**Modulus of a bond-diluted central-force network: a three-mode model with fourteen neighbours**

**1. The statement and its condition**

The solid skeleton of a porous low-permittivity film can be modelled as a lattice of sites joined by springs, with some springs missing. Let a lattice in d dimensions have coordination z, and let each bond be present independently with probability p. The springs act along the bond direction alone and are unstretched in the reference state. Effective-medium theory replaces the diluted network by a complete network with weaker springs. Its modulus C, divided by the modulus C₀ of the undiluted network, is

C/C₀ = (p − p*)/(1 − p*), p* = 2d/z, for p > p*,

provided that all bonds have the same response number a, defined in Section 3. Symmetry ensures this when it maps every bond onto every other bond.

A body-centred lattice with first-neighbour and second-neighbour bonds has z = 8 + 6 = 14, so p* = 6/14 = 3/7. No symmetry operation maps one shell onto the other, so the condition of equal a has to be examined. A model with one site and three displacement modes suffices. It can be solved in closed form for matched springs, where the linear law holds, and for identical springs, where the threshold survives but the straight line does not.

**2. One site, seven bonds, three modes**

Let L be the edge of the cubic cell. Each bond is shared by two sites, so there are seven bonds per site. Their vectors may be taken as

first shell: (L/2)(1,1,1), (L/2)(1,1,−1), (L/2)(1,−1,1), (L/2)(−1,1,1);
second shell: L(1,0,0), L(0,1,0), L(0,0,1).

The model admits displacements with one wavevector,

u(R) = u exp(iQ·R), Q = (π/L)(1,1,1),

where the physical displacement is the real part. The three complex components of u are the three modes. The loads carry the same phase factor, and any change made to a bond is repeated in every primitive cell.

Let bond b have unit vector n_b, vector δ_b and phase φ_b = Q·δ_b. Its elongation amplitude is

e_b = (exp(iφ_b) − 1) n_b·u = v_b†u, v_b = (exp(−iφ_b) − 1) n_b.

Adding the spring forces at the two ends gives the balance between the load amplitude F and the displacement:

F = D u, D = Σ_b K_b v_b v_b†.

Here K_b is the stiffness of bond b. It equals K₁ in the first shell and K₂ in the second.

The first-shell phases are 3π/2, π/2, π/2 and π/2, so |exp(iφ_b) − 1|² = 2. The second-shell phases are π, so the same quantity equals 4. The four first-shell directions satisfy Σ n_b n_bᵀ = (4/3)·1, and the three second-shell directions satisfy Σ n_b n_bᵀ = 1, where 1 is the unit matrix. Therefore

D = (8K₁/3 + 4K₂)·1.

The three modes are degenerate, and the inverse of D is immediate.

**3. The effective-medium condition**

Take the network of effective springs and replace one of the seven bonds, of stiffness K, by a spring of stiffness g. The matrix becomes D + (g − K)vv†. Define the response number

a = K v†D⁻¹v.

Let e₀ = v†D⁻¹F be the elongation before the replacement. The new displacement u′ obeys

D u′ + (g − K) v e = F, with e = v†u′.

Multiplication by v†D⁻¹ from the left gives e + (g − K)(a/K)e = e₀, hence

e = e₀ / [1 + (g − K)a/K].

The spring g equals the original stiffness k with probability p and zero with probability 1 − p. Effective-medium theory requires the average of e to equal e₀:

p/[1 + (k − K)a/K] + (1 − p)/(1 − a) = 1.

The load has dropped out. Moving the second term to the right gives

p/[1 − a + ak/K] = (p − a)/(1 − a).

Inverting both sides and solving for K yields

K/k = (p − a)/(1 − a).

This applies to each shell with its own a, evaluated in the effective network.

The response numbers obey a sum rule. Since D is the sum of all K_b v_b v_b†,

Σ_b a_b = trace(D⁻¹ Σ_b K_b v_b v_b†) = trace(1) = 3.

With a₁ for the four first-shell bonds and a₂ for the three second-shell bonds this reads

4a₁ + 3a₂ = 3.

If a₁ = a₂, both equal 3/7. This is the origin of p* in the model: three modes are shared equally among seven bonds.

**4. Matched springs: the straight line**

Let r = K₂/K₁. The matrix D of Section 2 gives

a₁ = 2K₁/(8K₁/3 + 4K₂) = 3/(4 + 6r),
a₂ = 4K₂/(8K₁/3 + 4K₂) = 3r/(2 + 3r).

Setting a₁ = a₂ gives 2 + 3r = r(4 + 6r) = 2r(2 + 3r), so r = 1/2. The matched network therefore has original stiffnesses k₂ = k₁/2. Both shells are then weakened by the same factor,

K₁/k₁ = K₂/k₂ = (p − 3/7)/(1 − 3/7) = (7p − 3)/4.

Their ratio remains 1/2, so the assumption used to compute a is reproduced by the result.

The elastic moduli follow from a uniform strain ε of the effective lattice. Every site is a centre of inversion, so the spring forces on it cancel and no further displacement arises. A bond of length ℓ_b stretches by ℓ_b n_b·ε·n_b. The volume per site is L³/2, which gives the energy density

W = (2/L³) Σ_b (1/2) K_b ℓ_b² (n_b·ε·n_b)².

With ℓ_b² = 3L²/4 in the first shell and L² in the second, the longitudinal modulus C₁₁, the shear modulus C₄₄ (defined with the engineering shear strain 2ε_xy) and the bulk modulus B are

C₁₁ = 2(K₁ + 3K₂)/(3L),
C₄₄ = 2K₁/(3L),
B = 2(K₁ + K₂)/(3L).

All three are linear and homogeneous in K₁ and K₂. For matched springs each of them obeys

C/C₀ = (7p − 3)/4, for p > 3/7.

This is the general formula with d = 3 and z = 14.

**5. Numbers for a model film**

Take a model skeleton with assumed values k₁ = 20 N/m, k₂ = 10 N/m and L = 0.5 nm. These satisfy the matching condition. The undiluted moduli are

C₁₁ = 66.7 GPa, C₄₄ = 26.7 GPa, B = 40 GPa.

At a bond fraction p = 0.7 the common reduction factor is 0.475, and the moduli become

C₁₁ = 31.7 GPa, C₄₄ = 12.7 GPa, B = 19 GPa.

The formula can be inverted to find the bond fraction required for a prescribed modulus:

p = [3 + 4B/B₀]/7.

A required bulk modulus of 8 GPa gives p = 0.543. The threshold itself is p* = 0.429. These values belong to the assumed spring network.

**6. Identical springs: same threshold, curved modulus**

Now let the original stiffnesses have a general ratio ρ = k₂/k₁. Inserting a₁ and a₂ into the effective-medium result gives

K₁/k₁ = [p(4 + 6r) − 3]/(1 + 6r),
K₂/k₂ = [p(2 + 3r) − 3r]/2.

The effective ratio r must equal K₂/K₁. Clearing denominators leads to

[12p + 18ρ(1 − p)]r² − [6 − 8p + ρ(15p − 3)]r − 2ρp = 0.

For 0 < p ≤ 1 the leading coefficient is positive and the constant term is negative. The equation therefore has one positive root.

The threshold follows from the sum rule without computing this root. Because r is positive and K₂ = rK₁, the two effective stiffnesses have the same sign or vanish together. If both were zero or negative, then p ≤ a₁ and p ≤ a₂, so 7p ≤ 4a₁ + 3a₂ = 3. Hence both are positive for p > 3/7. If both were positive, the same argument with reversed inequalities would give p > 3/7. The threshold is thus 3/7 for every positive ρ. At p = 3/7 the quadratic equation has the root r = 1/2, again for every ρ: the effective network approaches the matched ratio as it loses its stiffness.

For identical springs, k₁ = k₂ = k and ρ = 1, the positive root is

r = {3 + 7p + √[(3 + 7p)² + 8p(18 − 6p)]} / [2(18 − 6p)].

The shear modulus is reduced by K₁/k and the bulk modulus by (K₁ + K₂)/(2k). The table compares them with the straight line (7p − 3)/4.

p | straight line | C₄₄/C₄₄,₀ | B/B₀
0.5 | 0.125 | 0.153 | 0.119
0.7 | 0.475 | 0.530 | 0.454
0.9 | 0.825 | 0.853 | 0.809

In each row the shear modulus lies above the line and the bulk modulus below it. The initial slopes explain the difference. At p = 1 one has r = 1, a₁ = 3/10 and a₂ = 3/5. Writing K/k = 1 − (1 − p)/(1 − a) shows that the derivative with respect to p at p = 1 is 1/(1 − a), since the derivative of a is multiplied by 1 − p. The slopes are therefore

first shell: 10/7;
second shell: 5/2;
bulk modulus: (10/7 + 5/2)/2 = 55/28.

The straight line has slope 7/4. Second-shell bonds carry the larger response number, so removing a small fraction of bonds lowers K₂ faster than K₁. The bulk modulus averages the two reductions, whereas C₄₄ contains K₁ alone.

All four curves rise from zero at the common threshold p = 3/7 and meet again at p = 1; in between, the shear modulus lies above the straight line, the bulk modulus slightly below it and the second-shell stiffness lowest. They show C₄₄/C₄₄,₀ (equal to K₁/k), B/B₀ and K₂/k for identical springs, ρ = 1, together with the line (7p − 3)/4 of the matched network, as functions of the bond fraction p.

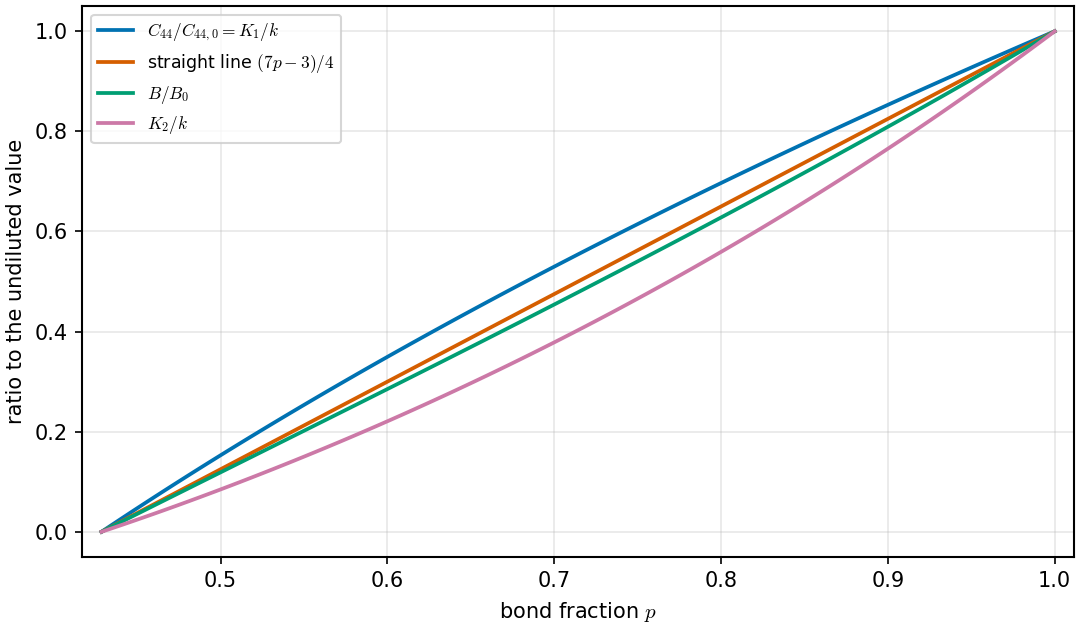

**7. Comparison with the general statement**

For a periodic lattice with one site per primitive cell, the derivation of Section 3 applies to a single replaced bond if its response number is averaged over the wavevectors q of the Brillouin zone:

a_b = average over q of K_b v_b(q)†D(q)⁻¹v_b(q).

Assume that wavevectors at which D(q) is singular have zero weight. At each remaining wavevector the sum of the unaveraged response numbers is trace(1) = d. There are z/2 bonds per site, so the mean response number is

d/(z/2) = 2d/z.

If all a_b are equal, each equals 2d/z, and K/k = (p − a)/(1 − a) becomes the stated law. When all springs are weakened by the same factor, the modulus of the effective network is reduced by that factor too. This completes the general derivation.

The three-mode model replaces the average by its value at Q. This preserves the sum rule, and with it the threshold 3/7. The matching ratio 1/2, by contrast, depends on the chosen wavevector. A second closed-form case shows this. Replace Q by the six wavevectors

(π/L)(1,±1,0), (π/L)(1,0,±1), (π/L)(0,1,±1)

with equal weights. For the bond along (1,1,1), the factor |exp(iφ) − 1|² equals 4 at the three wavevectors with plus signs and zero at the other three. At (π/L)(1,1,0) the matrix D has eigenvalue 16K₁/3 + 4K₂ along (1,1,0) and 8K₁/3 along (0,0,1). The squared projections of the bond direction on these axes are 2/3 and 1/3. The two other contributing wavevectors give the same value by symmetry, so

a₁ = (1/2)·4·[(2/3)/(16/3 + 4r) + (1/3)/(8/3)] = 1/4 + 1/(4 + 3r).

Equal response numbers require a₁ = 3/7, which gives r = 8/15. The sum rule then gives a₂ = 3/7 as well. The matching ratio has moved from 1/2 to 8/15, while the threshold and the linear law are unchanged. In the full lattice the matching ratio is the one that equalises the zone averages of a₁ and a₂.

**8. Problem: dilution of the second shell alone**

Let all springs have stiffness k. The first shell is complete, while second-shell bonds are present with probability p. Find the effective second-shell stiffness and the bulk modulus in the three-mode model.

Solution. The complete first shell has K₁ = k, so r = K₂/k. The second-shell condition is

r = [p(2 + 3r) − 3r]/2,

which gives

K₂/k = 2p/(5 − 3p).

The bulk modulus is

B/B₀ = (1 + K₂/k)/2 = (5 − p)/[2(5 − 3p)].

At p = 0.5 these ratios are 0.286 and 0.643. As p tends to zero, B/B₀ tends to 1/2. There is no threshold at positive p, because K₂ is positive for every p > 0. The four first-shell bonds by themselves give D = (8k/3)·1 and support all three modes of the model.